# Localisation length of a silicon-like insulator from six absorption readings

## Data and unknowns

I want the electronic localisation length $\xi$ of an insulator from its absorption spectrum. My model solid takes its direct gap from silicon, $E_g$ = 3.35 eV (compiled value, Tiago 2004). I keep the static dielectric constant of silicon, 11.7 at 300 K (compiled value, Ioffe Institute), out of the fit and use it afterwards.

The readings of $\varepsilon_2$, the imaginary part of the dielectric function at photon energy $E$, were made for this exercise and rounded as data are. They are not measurements on silicon.

| $i$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $E_i$ (eV) | 4.0 | 5.0 | 6.0 | 8.0 | 10.0 | 12.0 |
| $\varepsilon_{2,i}$ | 36.2 | 18.0 | 9.68 | 2.91 | 1.19 | 0.527 |

Each reading has an independent relative standard error $\rho$ = 3 %. All six share a calibration factor with relative standard error $\kappa$ = 5 %. For the gap I assume a standard error of 0.05 eV, independent of the other two.

I assume that the absorption vanishes below the gap and that at all energies above it

$$\varepsilon_2(E)=A\,x^{p}\sqrt{1-x},\qquad x=\frac{E_g}{E}. \tag{1}$$

The amplitude $A$ and the exponent $p$ are unknown. From them I shall infer the electron density $n$, the susceptibility $\chi$ and the length $\xi$, all of which belong to the model.

## Premises

I use SI units and fields varying as $e^{-i\omega t}$, with $E=\hbar\omega$. The electrons have charge $-e$ and the free mass $m$. They move independently in a local, periodic, spin-independent potential $V$, at zero temperature and with the ions fixed. They respond linearly to a uniform field along a Cartesian direction $a$, and I take this field to be the macroscopic one.

The cell-periodic Bloch states, normalised in the cell, are eigenstates of

$$H_{\mathbf k}=\frac{(-i\hbar\nabla+\hbar\mathbf k)^2}{2m}+V(\mathbf r)$$

with energies $\mathcal E$. Band labels include spin. The $N_b$ bands labelled $j$ are full, those labelled $l$ are empty, and $\Delta_{lj}=\mathcal E_l-\mathcal E_j$ is taken at one $\mathbf k$. Its minimum is the direct gap $E_g>0$. I write $\partial_a=\partial/\partial k_a$ and $\int_k=\int d^3k/(2\pi)^3$ over the Brillouin zone, so that $n=\int_k N_b$ counts the electrons of all filled bands.

With $P$ the projector on the filled states at $\mathbf k$ and $r_{lj}=i\langle u_l|\partial_a u_j\rangle$, the quantum metric and the localisation length are defined by

$$g_{aa}=\sum_j\langle\partial_a u_j|(1-P)|\partial_a u_j\rangle=\sum_{j,l}|r_{lj}|^2,\qquad \xi^2=\frac1n\int_k g_{aa}. \tag{2}$$

The $r_{lj}$ are the interband matrix elements of the coordinate along $a$. In a Slater determinant the variance of a one-body operator is the sum of its squared matrix elements between filled and empty states. Hence $\xi^2$ is the variance of the summed electron coordinate, per electron.

## Three moments of the spectrum

For $\omega>0$ the Kubo–Greenwood formula reads

$$\operatorname{Re}\sigma_{aa}(\omega)=\frac{\pi e^2}{\hbar^2\omega}\int_k\sum_{j,l}\left|\langle u_l|\partial_aH_{\mathbf k}|u_j\rangle\right|^2\delta(\hbar\omega-\Delta_{lj}).$$

Differentiating $H_{\mathbf k}u_j=\mathcal E_ju_j$ and projecting on $u_l$ gives $\langle u_l|\partial_aH_{\mathbf k}|u_j\rangle=-\Delta_{lj}\langle u_l|\partial_au_j\rangle$. The delta function sets $\Delta_{lj}=\hbar\omega$, so

$$\operatorname{Re}\sigma_{aa}(\omega)=\pi e^2\omega\int_k\sum_{j,l}|r_{lj}|^2\,\delta(\hbar\omega-\Delta_{lj}). \tag{3}$$

I divide by $\omega$ and integrate. Each delta function contributes $1/\hbar$, the transition energies drop out, and (2) leaves the Souza–Wilkens–Martin sum rule

$$\int_0^\infty\frac{\operatorname{Re}\sigma_{aa}(\omega)}{\omega}\,d\omega=\frac{\pi e^2}{\hbar}\int_k g_{aa}=\frac{\pi e^2n}{\hbar}\,\xi^2. \tag{4}$$

My data are values of $\varepsilon_2=\operatorname{Re}\sigma_{aa}/(\varepsilon_0\omega)$, so I introduce the moments

$$M_s=\int_0^\infty E^s\varepsilon_2(E)\,dE=\frac{\pi e^2}{\varepsilon_0}\int_k\sum_{j,l}|r_{lj}|^2\Delta_{lj}^{\,s}.$$

The moment $M_0$ is (4) multiplied by $\hbar/\varepsilon_0$. For $M_1$ I apply second-order perturbation theory in $k_a$ to the sum of the filled energies. Terms that couple two filled bands cancel in pairs, which leaves

$$\partial_a^2\sum_j\mathcal E_j=\frac{N_b\hbar^2}{m}-2\sum_{j,l}\Delta_{lj}|r_{lj}|^2.$$

The gap makes $\sum_j\mathcal E_j$ smooth and periodic in $\mathbf k$, so the left side integrates to zero over the zone. Thus $\int_k\sum_{j,l}\Delta_{lj}|r_{lj}|^2=n\hbar^2/2m$, which is the f-sum rule. The Kramers–Kronig relation at zero frequency ties $M_{-1}$ to the static electronic susceptibility $\chi$. Together,

$$M_{-1}=\frac\pi2\chi,\qquad M_0=\frac{\pi e^2}{\varepsilon_0}\,n\xi^2,\qquad M_1=\frac\pi2E_p^2, \tag{5}$$

where $E_p=\hbar\omega_p$ and $\omega_p^2=ne^2/(\varepsilon_0m)$. The density cancels from the ratio of the last two:

$$\xi^2=\frac{\hbar^2}{2m}\,\frac{M_0}{M_1}. \tag{6}$$

## Bounds that need no line shape

By (3), $\varepsilon_2$ is non-negative and vanishes for $E<E_g$. Therefore $M_1\ge E_gM_0$ and $M_0\ge E_gM_{-1}$. The Cauchy–Schwarz inequality for the functions $\sqrt{E\varepsilon_2}$ and $\sqrt{\varepsilon_2/E}$ adds $M_0^2\le M_1M_{-1}$. Inserting these three inequalities in (6) and using (5), I obtain

$$\underbrace{\frac{\hbar^2}{2m}\frac{\chi E_g}{E_p^2}}_{L}\;\le\;\xi^2\;\le\;\underbrace{\frac{\hbar\sqrt\chi}{2m\omega_p}}_{U_\chi}\;\le\;\underbrace{\frac{\hbar^2}{2mE_g}}_{U_g}. \tag{7}$$

The order of the two upper bounds follows from $M_1\ge E_g^2M_{-1}$, that is $E_p^2\ge\chi E_g^2$. Multiplying out shows that $U_\chi^2=LU_g$. If all absorption lies at one energy, then $\xi^2=U_\chi$, and if that energy is $E_g$ the three bounds coincide.

The transitions in (3) conserve $\mathbf k$, which is why the direct gap enters. The fundamental gap of silicon, 1.12 eV (compiled value, Wing 2021), would give an upper bound on $\xi^2$ weaker by a factor of 2.99.

## Inverting the readings

With $u_i=\ln x_i$ and $y_i=\ln\left(\varepsilon_{2,i}/\sqrt{1-x_i}\right)$, the model (1) becomes the straight line $y=\ln A+pu$. To first order each $y_i$ has the independent error $\rho$, so I use unweighted least squares. Writing bars for averages over the six readings and $S=\sum_i(u_i-\bar u)^2$, I have

$$p=\frac1S\sum_i(u_i-\bar u)\,y_i,\qquad \ln A=\bar y-p\,\bar u. \tag{8}$$

| $i$ | $u_i$ | $y_i$ | $(y_i-\ln A-pu_i)/\rho$ |
|---|---|---|---|
| 1 | -0.177 | 4.498 | 0.50 |
| 2 | -0.400 | 3.445 | -1.09 |
| 3 | -0.583 | 2.679 | 0.76 |
| 4 | -0.870 | 1.339 | -0.67 |
| 5 | -1.094 | 0.378 | 0.80 |
| 6 | -1.276 | -0.477 | -0.31 |

Here $\bar u$ = -0.7334, $\bar y$ = 1.9769 and $S$ = 0.8856, which give $p$ = 4.506 and $A$ = 197. The squares of the last column add up to 3.2, against an expectation of 4 for six readings and two parameters.

How much of the fitted spectrum do the readings actually cover? I plot them on a logarithmic scale together with (1) for $A$ = 197, $p$ = 4.51 and $E_g$ = 3.35 eV. The curve follows all six over a fall by a factor of 69, but its peak at 3.7 eV lies below the first reading, and its tail above $E_6$ = 12.0 eV, which also enters every moment, is an extrapolation.

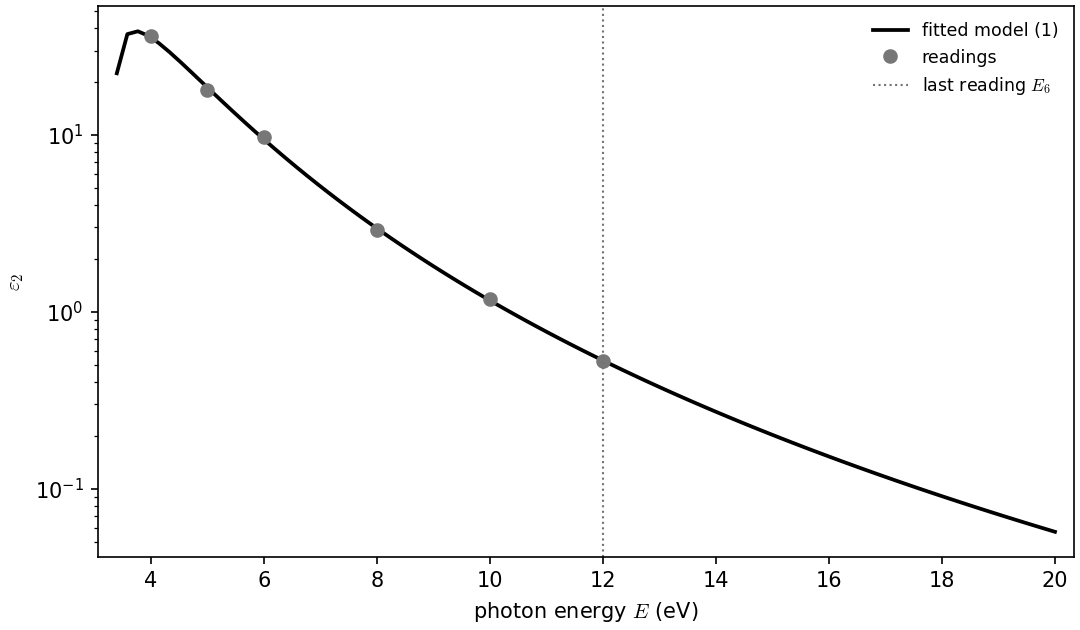

Substituting $E=E_g/x$ turns each moment of (1) into Euler's beta function,

$$M_s=A\,E_g^{\,s+1}\,B\!\left(p-s-1,\tfrac32\right),\qquad p>s+1. \tag{9}$$

The fitted exponent exceeds 2, so all three moments converge. The recurrence $B(z+1,\tfrac32)=B(z,\tfrac32)\,z/(z+\tfrac32)$ at $z=p-2$ reduces (6) to

$$\xi^2=\frac{\hbar^2}{2mE_g}\,\frac{p-2}{p-\tfrac12}. \tag{10}$$

The exponent thus fixes what fraction of the gap bound is reached, here 0.626. From (5), (9) and (10) I find:

- $\chi$ = 10.7;
- $E_p$ = 16.6 eV, hence $n$ = 1.99 × 10²³ cm⁻³;
- $\xi^2$ = 0.711 Å²;
- $\int_kg_{aa}=n\xi^2$ = 1.42 nm⁻¹, so that the integral in (4) is 1.09 × 10⁶ S/m.

## How the errors carry through

I propagate each of the three sources to first order and add the variances.

**Scatter.** By (8), $\bar y$ and $p$ are linear in the $y_i$, with variances $\rho^2/6$ and $\rho^2/S$. Their covariance is proportional to $\sum_i(u_i-\bar u)$ and vanishes. In these two variables

$$\ln M_s=\bar y-p\,\bar u+(s+1)\ln E_g+\ln B\!\left(p-s-1,\tfrac32\right),$$

and with the digamma function $\psi$ the slope in $p$ is

$$c_s=-\bar u+\psi(p-s-1)-\psi\!\left(p-s+\tfrac12\right).$$

The scatter therefore contributes $\rho^2(1/6+c_s^2/S)$ to the variance of $\ln M_s$. The slopes are $c_{-1}$ = 0.417, $c_0$ = 0.331 and $c_1$ = 0.182. In $\ln\xi^2$ the term $\bar y$ cancels, and the slope is

$$D=c_0-c_1=\frac{3}{2(p-2)\left(p-\tfrac12\right)},$$

which equals 0.149.

**Calibration.** A common factor on the readings shifts $\bar y$ and leaves $p$ unchanged. It gives every moment the relative error $\kappa$ and drops out of $\xi^2$.

**Gap.** A change $d\ln E_g$ shifts every $u_i$ by that amount, so $u_i-\bar u$ and $S$ stay fixed. It shifts $y_i$ by $h_i\,d\ln E_g$, with $h_i=x_i/[2(1-x_i)]$. The fitted exponent then moves at the rate

$$q=\frac{dp}{d\ln E_g}=\frac1S\sum_i(u_i-\bar u)\,h_i,$$

which is 1.83. Collecting the explicit and the fitted dependence, I get

$$t_s=\frac{d\ln M_s}{d\ln E_g}=\bar h-p+s+1+q\,c_s,\qquad \frac{d\ln\xi^2}{d\ln E_g}=t_0-t_1=-1+qD.$$

The last derivative is −0.726: refitting the exponent offsets part of the factor $1/E_g$ in (10).

**Totals.** With $\gamma$ = 1.5 % the relative standard error of the gap,

$$\operatorname{Var}\ln M_s=\rho^2\left(\frac16+\frac{c_s^2}{S}\right)+\kappa^2+\gamma^2t_s^2,\qquad \operatorname{Var}\ln\xi^2=\frac{\rho^2D^2}{S}+\gamma^2(1-qD)^2. \tag{11}$$

The first formula also serves for $\ln A$, with $c_s$ replaced by $-\bar u$ and $t_s$ by $\bar h-p-q\bar u$. The exponent has the variance $\rho^2/S+\gamma^2q^2$, so $p$ = 4.51 ± 0.04. The relative standard errors of the other quantities are:

| Quantity | Scatter (%) | Calibration (%) | Gap (%) | Total (%) |
|---|---|---|---|---|
| $A$ | 2.6 | 5.0 | 3.5 | 6.6 |
| $\chi\propto M_{-1}$ | 1.8 | 5.0 | 4.3 | 6.9 |
| $n\xi^2\propto M_0$ | 1.6 | 5.0 | 3.1 | 6.1 |
| $n\propto M_1$ | 1.4 | 5.0 | 2.0 | 5.6 |
| $\xi^2$ | 0.5 | 0 | 1.1 | 1.2 |

The ratio $\xi^2$ is better determined than either moment that forms it, and its largest error comes from the gap. Halving its relative error gives $\xi$ = 0.843 ± 0.005 Å.

## Comparison with the dielectric constant and the bounds

I now identify the compiled static dielectric constant with $1+\chi$ and treat it as free of error. The fit predicts $1+\chi$ = 11.7 ± 0.7, within one standard error of the withheld value 11.7.

I evaluate (7) with the compiled gap, the compiled $\chi$ = 10.7 and the inferred $E_p$. Since $U_g\propto1/E_g$, its relative error is $\gamma$. Since $U_\chi\propto M_1^{-1/2}$, it has half the relative error of $n$. For $L\propto E_g/M_1$ I use the first formula of (11) at $s=1$, with $t_1$ replaced by $t_1-1$.

| Quantity | Value (Å²) |
|---|---|
| Lower bound $L$ | 0.497 ± 0.031 |
| Inferred $\xi^2$ | 0.711 ± 0.008 |
| Susceptibility bound $U_\chi$ | 0.751 ± 0.021 |
| Gap bound $U_g$ | 1.137 ± 0.017 |

The values lie in the order that (7) requires. With the model's own $\chi$ in $U_\chi$, the beta-function recurrence gives the distance to that bound in closed form:

$$\left(\frac{\xi^2}{U_\chi}\right)^2=\frac{M_0^2}{M_1M_{-1}}=1-\frac{3}{(p-1)(2p-1)}.$$

At the fitted exponent $\xi^2/U_\chi$ = 0.945, so the susceptibility bound exceeds the model's $\xi^2$ by less than a tenth.

## Absorption beyond the last reading

The errors (11) are conditional on (1) holding above $E_6$, where I have no readings. To measure that dependence I add non-negative absorption above $E_6$ that raises $M_1$, and hence $n$, by a fraction $\eta$. The six readings are unchanged. The addition to $M_0$ lies between zero and $\eta M_1/E_6$, and that to $M_{-1}$ is at most $\eta M_1/E_6^2$. By (6) the new length $\xi'$ obeys

$$\frac{\xi^2}{1+\eta}\le\xi'^{\,2}\le\frac{1}{1+\eta}\left(\xi^2+\frac{\eta\hbar^2}{2mE_6}\right).$$

For an assumed $\eta$ = 20 %, $\xi'^{\,2}$ lies between 0.593 and 0.646 Å². Even the smaller of the two drops exceeds five standard errors of $\xi^2$. Meanwhile $\chi$ rises by at most $\eta E_p^2/E_6^2$ = 0.38, which is less than its standard error, so the comparison with the dielectric constant cannot exclude this addition.

The value $\xi$ = 0.843 Å therefore rests on the assumed tail as well as on the readings. The gap bound uses neither: under my premises, any insulator with the direct gap of silicon has $\xi\le\hbar/\sqrt{2mE_g}$ = 1.07 Å.